Dear Mara,

Your gate metal sits on a BAlN barrier, the barrier sits on diamond, and the valence offset between barrier and diamond has been measured. Suppose one parameter or condition of this stack is changed. Does the barrier thickness at which a hole gas first appears go up or down, and by how much? And what happens to the hole density in a film that has already been grown? I answer for eight changes, first by reasoning and then by calculation.

All material parameters below are assumed, the offset reading included. The numbers therefore belong to a model barrier of the BAlN kind, not to your alloy.

1. THE RESULT THAT DOES THE WORK

Symbols and conventions:

t = barrier thickness
ε = absolute permittivity of the barrier
−σ = bound charge per area at the barrier/diamond interface, with σ > 0
p = holes per area in the diamond
q = elementary charge, positive
Φ = hole barrier at the metal: metal Fermi level minus barrier valence edge
Δ = valence offset: diamond valence edge minus barrier valence edge, at the interface
δ(p) = diamond valence edge at the interface minus Fermi level
W = Φ − Δ

Φ, Δ, δ and W are energies. Electron energy is drawn upwards, and a positive field points from the metal towards the diamond.

The premises are these. Holes are the sole mobile charge in the semiconductors and occupy their states as at zero temperature. The barrier holds no space charge, the diamond holds no charge except the holes, and the field vanishes deep in the diamond. Without bias, metal and hole gas share one Fermi level.

Measure energies from that Fermi level. The barrier valence edge lies at −Φ at the metal and at δ − Δ at the diamond. Going through the barrier it climbs by

Φ − Δ + δ = W + δ.

A field F pointing towards the diamond raises electron energy by qFt over the thickness t, so

F = (W + δ)/(qt).

Now apply Gauss's law. The holes carry charge qp per area and no field leaves them on the deep side, so the displacement on the diamond side of the interface is −qp. On the barrier side it is εF. The jump across the interface equals the bound charge:

−qp − εF = −σ.

Hence

qp = σ − (ε/(qt)) [W + δ(p)].   (1)

Put the terms that depend on p on the left:

qp + (ε/(qt)) δ(p) = σ − εW/(qt).   (2)

As p tends to zero, the field that confines the holes and their Fermi energy both vanish, so δ tends to zero. With δ growing from zero as p grows, which the hole model in section 4 shows, the left side of (2) starts at zero and increases. A solution with p > 0 therefore exists when the right side is positive, and not otherwise. For W > 0 this means

t > t*,   t* = εW/(qσ) = ε(Φ − Δ)/(qσ).   (3)

For W ≤ 0 the right side is positive at every t > 0, and there is no critical thickness.

Equation (3) has a simple picture. With the diamond empty, the field in the barrier is σ/ε, and the valence edge climbs by qσ/ε per unit of thickness. Holes appear once this climb has covered the height W.

2. THE REFERENCE STACK

The assumed values are a relative barrier permittivity of 8, a bound charge σ/q of 2 × 10¹³ cm⁻², a metal hole barrier Φ of 2.5 eV and an offset reading Δ of 1.0 eV. Then:

height to cover: W = 1.50 eV
climb: qσ/ε = 0.452 eV per nm
critical thickness: t* = 3.32 nm

The film already grown has t = 10 nm, which is more than t*, so it holds a hole gas.

3. EIGHT CHANGES AND THE CRITICAL THICKNESS

Each change starts again from the reference stack. What is not named stays fixed.

Signs by reasoning

A. The offset reading is revised upwards by 0.3 eV. The diamond valence edge then stands higher above that of the barrier, so less climb is needed. t* falls.

B. The offset reading is revised downwards by the same amount. The climb must cover more, and t* rises. Since t* is linear in Δ, the rise in B equals the fall in A.

C. The barrier valence edge is lowered by 0.3 eV, while the metal Fermi level and the diamond valence edge keep their places relative to each other before charge flows. The offset grows, as in A, and this suggests a thinner critical barrier. But the metal now faces a deeper valence edge too, so Φ grows by the same amount. W = Φ − Δ stays as it was, and so does t*. A larger offset helps insofar as Φ does not follow it.

D. Another metal lowers Φ by 0.5 eV. The starting point of the climb is higher, and t* falls.

E. The gate is held 1 V below the hole gas. Let U be the metal potential minus the hole-gas potential, and let no current flow through the barrier. The metal Fermi level then lies at −qU relative to that of the holes, so Φ is replaced by Φ + qU. A negative U acts like a smaller metal barrier, and t* falls.

F. A fixed positive sheet charge of 5 × 10¹² cm⁻² is added at the barrier/diamond interface. It cancels part of the negative bound charge. The field in the empty structure is weaker, the climb per nanometre is smaller, and t* rises.

G. The barrier permittivity rises by 10 percent at fixed σ. The same charge produces a weaker field, so t* rises.

H. The alloy composition is changed. In the model this step raises Δ by an assumed 0.2 eV and lowers σ by an assumed 15 percent, with Φ and ε fixed. The first effect lowers t* and the second raises it. The sign needs a comparison of fractions. Write a for the gain in offset and f for the fractional loss of bound charge. The new critical thickness is

t*′ = t* (1 − a/W)/(1 − f),

so t* rises when f > a/W and falls when f < a/W. The yardstick for the offset gain is W, not Δ.

Sizes by calculation

Let primes mark changed values. Dividing (3) after the change by (3) before it gives

t*′/t* = (ε′/ε) (W′/W) (σ/σ′).

For A and B the change in thickness is −ε/(qσ) times the change in offset. The slope is −2.21 nm per eV. The critical thicknesses are:

A. offset raised: 2.65 nm
B. offset lowered: 3.98 nm
C. barrier edge lowered, Φ and Δ both raised: 3.32 nm
D. metal barrier lowered: 2.21 nm
E. negative gate bias: 1.11 nm
F. positive sheet charge: 4.42 nm
G. permittivity raised: 3.65 nm
H. composition changed: 3.38 nm

The reference is 3.32 nm, and every sign agrees with the reasoning.

Two of these deserve a second look. In F the added charge is one quarter of the bound charge. The critical thickness does not rise by a quarter but by the factor 1/(1 − 1/4) = 4/3, because σ stands in the denominator. In H the break-even loss a/W is 13.3 percent. The assumed loss of 15 percent exceeds it, so the loss of charge wins and t* rises, although the offset has improved.

4. THE FILM YOU ALREADY HAVE

Signs by reasoning

Keep t at 10 nm. In every change except G, t and ε are fixed, so the left side of (2) remains the same increasing function of p. The hole density then moves in the direction of the right side,

σ − ε(Φ − Δ)/(qt).

It rises in A, D and E, falls in B and F, and stays put in C. In G a larger ε lowers the right side, since W > 0, and also enlarges the δ term on the left. Both act against holes, and p falls.

H again needs a comparison. The right side changes by

−fσ + εa/(qt) = σ [−f + (a/W)(t*/t)].

The density falls when f > (a/W)(t*/t). In a film with t > t* this limit is lower than the limit a/W for the critical thickness. Between the two limits, a composition step lowers the critical thickness and yet lowers the density in the grown film. For this film the density limit is 4.42 percent. The assumed loss exceeds both limits, so H raises t* and lowers p.

A model for δ

Sizes require δ(p). Take one isotropic valence band with an assumed mass of 0.5 free-electron masses, twofold spin degeneracy, a hard wall at the interface, and an assumed relative permittivity of 6 on the diamond side. Call the absolute permittivity there κ and the hole mass m.

At a given depth the field has magnitude q/κ times the number of holes per area that lie deeper. Averaged over the holes, the fraction lying deeper is 1/2, so the mean field is qp/(2κ). The model replaces the true field by this constant mean. The lowest level in the resulting triangular well is

E₁ = a₁ [ħ²q⁴p²/(8mκ²)]^(1/3),

where −a₁ is the first zero of the Airy function Ai and a₁ = 2.3381. Filling the subband to density p adds the Fermi energy πħ²p/m. Together,

δ(p) = a₁ [ħ²q⁴p²/(8mκ²)]^(1/3) + πħ²p/m.   (4)

Both terms vanish at p = 0 and grow with p, as section 1 required.

One subband suffices here. At p = σ/q the Fermi energy is 0.0958 eV and the next level of the same well lies 0.334 eV above the first. The ratio of Fermi energy to level spacing varies as p^(1/3), so at lower densities the second level is empty as well.

Sizes by calculation

Equation (2) with (4) is one equation for p. Its solutions at t = 10 nm are:

Reference: 1.17 × 10¹³ cm⁻²
A. offset raised: 1.29 × 10¹³ cm⁻²
B. offset lowered: 1.05 × 10¹³ cm⁻²
C. barrier edge lowered: 1.17 × 10¹³ cm⁻²
D. metal barrier lowered: 1.38 × 10¹³ cm⁻²
E. negative gate bias: 1.58 × 10¹³ cm⁻²
F. positive sheet charge: 7.22 × 10¹² cm⁻²
G. permittivity raised: 1.10 × 10¹³ cm⁻²
H. composition changed: 9.82 × 10¹² cm⁻²

For small revisions of the offset there is a shortcut. Differentiate (2) with respect to Δ at fixed t, and write C = ε/(q²t):

dp/dΔ = C/[1 + C δ′(p)].

Here δ′(p) is the derivative of δ. It is positive, so the response is smaller than C alone: each added hole raises δ and uses up part of the gain. At the reference point the slope is 4.02 × 10¹² cm⁻² per eV. An offset error of 0.3 eV therefore shifts the density by about 1.21 × 10¹² cm⁻² to first order, and the solutions A and B give the shifts without that approximation.

The bias case also gives the voltage at which the grown film loses its holes. Replace Φ by Φ + qU in (2) and set the right side to zero:

U_off = σt/ε − W/q.

For this film U_off = 3.02 V. Holes are present for U below this value. Raising the offset raises U_off by the same number of volts as the offset gains in electronvolts, at any thickness. That gives you a second way to read a change in offset, provided that Φ, σ, ε and t stay fixed.

5. WHAT IF THE OFFSET EXCEEDS THE METAL BARRIER?

Take a larger change in the same parameter: Δ = 2.8 eV with Φ still at 2.5 eV. Now W is negative.

By reasoning, the diamond valence edge would stand above the Fermi level even without a climb through the barrier. Holes enter at every thickness t > 0, and the critical thickness has disappeared. It is tempting to add that the density must now exceed σ/q. Equation (1) says otherwise. The density exceeds σ/q when W + δ(p) < 0, so a negative W is not enough: it must also outweigh δ.

To find the borderline, put p = σ/q into (1). The bracket must vanish, which gives

Δ = Φ + δ(σ/q).

At this offset the barrier field is zero and p = σ/q for every thickness. Below it, p stays under σ/q and grows as the barrier is made thicker. Above it, p exceeds σ/q and falls as the barrier is made thicker. Both statements follow from (2). Its left side minus its right side increases with p and, at p = σ/q, equals (ε/(qt))[W + δ(σ/q)], so the sign of this bracket decides on which side of σ/q the solution lies. That sign is also the sign of W + δ(p) at the solution, by (1), and a larger t weakens the term in (1) that pulls p away from σ/q.

By calculation, δ(σ/q) = 0.542 eV, so the borderline offset is 3.04 eV. The chosen offset lies between Φ and this borderline. The film of 10 nm then holds 1.90 × 10¹³ cm⁻², more than the reference but less than σ/q = 2 × 10¹³ cm⁻². There is no onset thickness, yet a thicker barrier still brings more holes.

Does a thicker barrier always bring more holes? The plot shows p against t for the reference offset, the offset chosen here and one above the borderline, with Φ = 2.5 eV, σ/q = 2 × 10¹³ cm⁻², a relative barrier permittivity of 8 and the same hole model throughout. At the reference offset the density rises from zero at t*, at the chosen offset it rises without an onset, and above the borderline it falls towards σ/q as the barrier grows thicker.

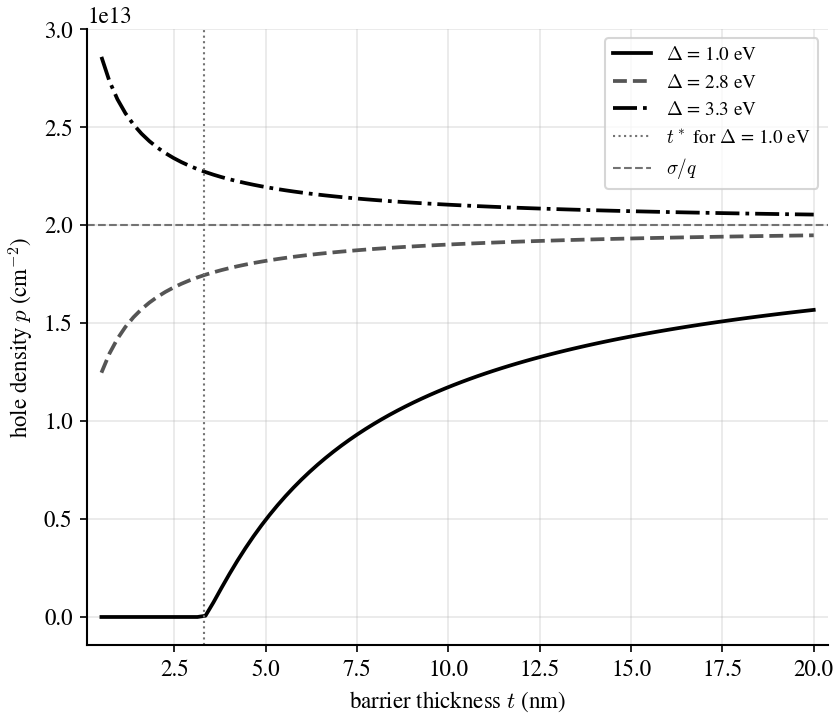

One premise remains to be checked: the holes must sit in the diamond and not in the barrier. The barrier valence edge is a straight line between its two ends. At the metal end it lies below the hole-gas Fermi level in every case above. At the diamond end it lies at δ − Δ. All the densities found are below σ/q, so δ is below 0.542 eV, which is less than the smallest offset used, 0.7 eV. Both ends, and hence the whole barrier valence edge, lie below the Fermi level.

6. THE ANSWER IN BRIEF

For W > 0, the critical thickness falls with a larger offset at fixed Φ, a lower metal barrier or a negative gate bias. It rises with positive interface charge or a larger permittivity. It does not move when Φ and Δ shift together. For a composition step that raises the offset by a and costs a fraction f of the bound charge, compare f with a/W for the critical thickness, and with (a/W)(t*/t) for the density in a film of thickness t.

So when you revise the offset, tell me whether Φ was measured independently or inferred from the same barrier valence edge. In the first case t* moves by −ε/(qσ) per unit of offset. In the second, if Φ shifts with Δ one for one, t* stays where it is.

Yours,
Jonas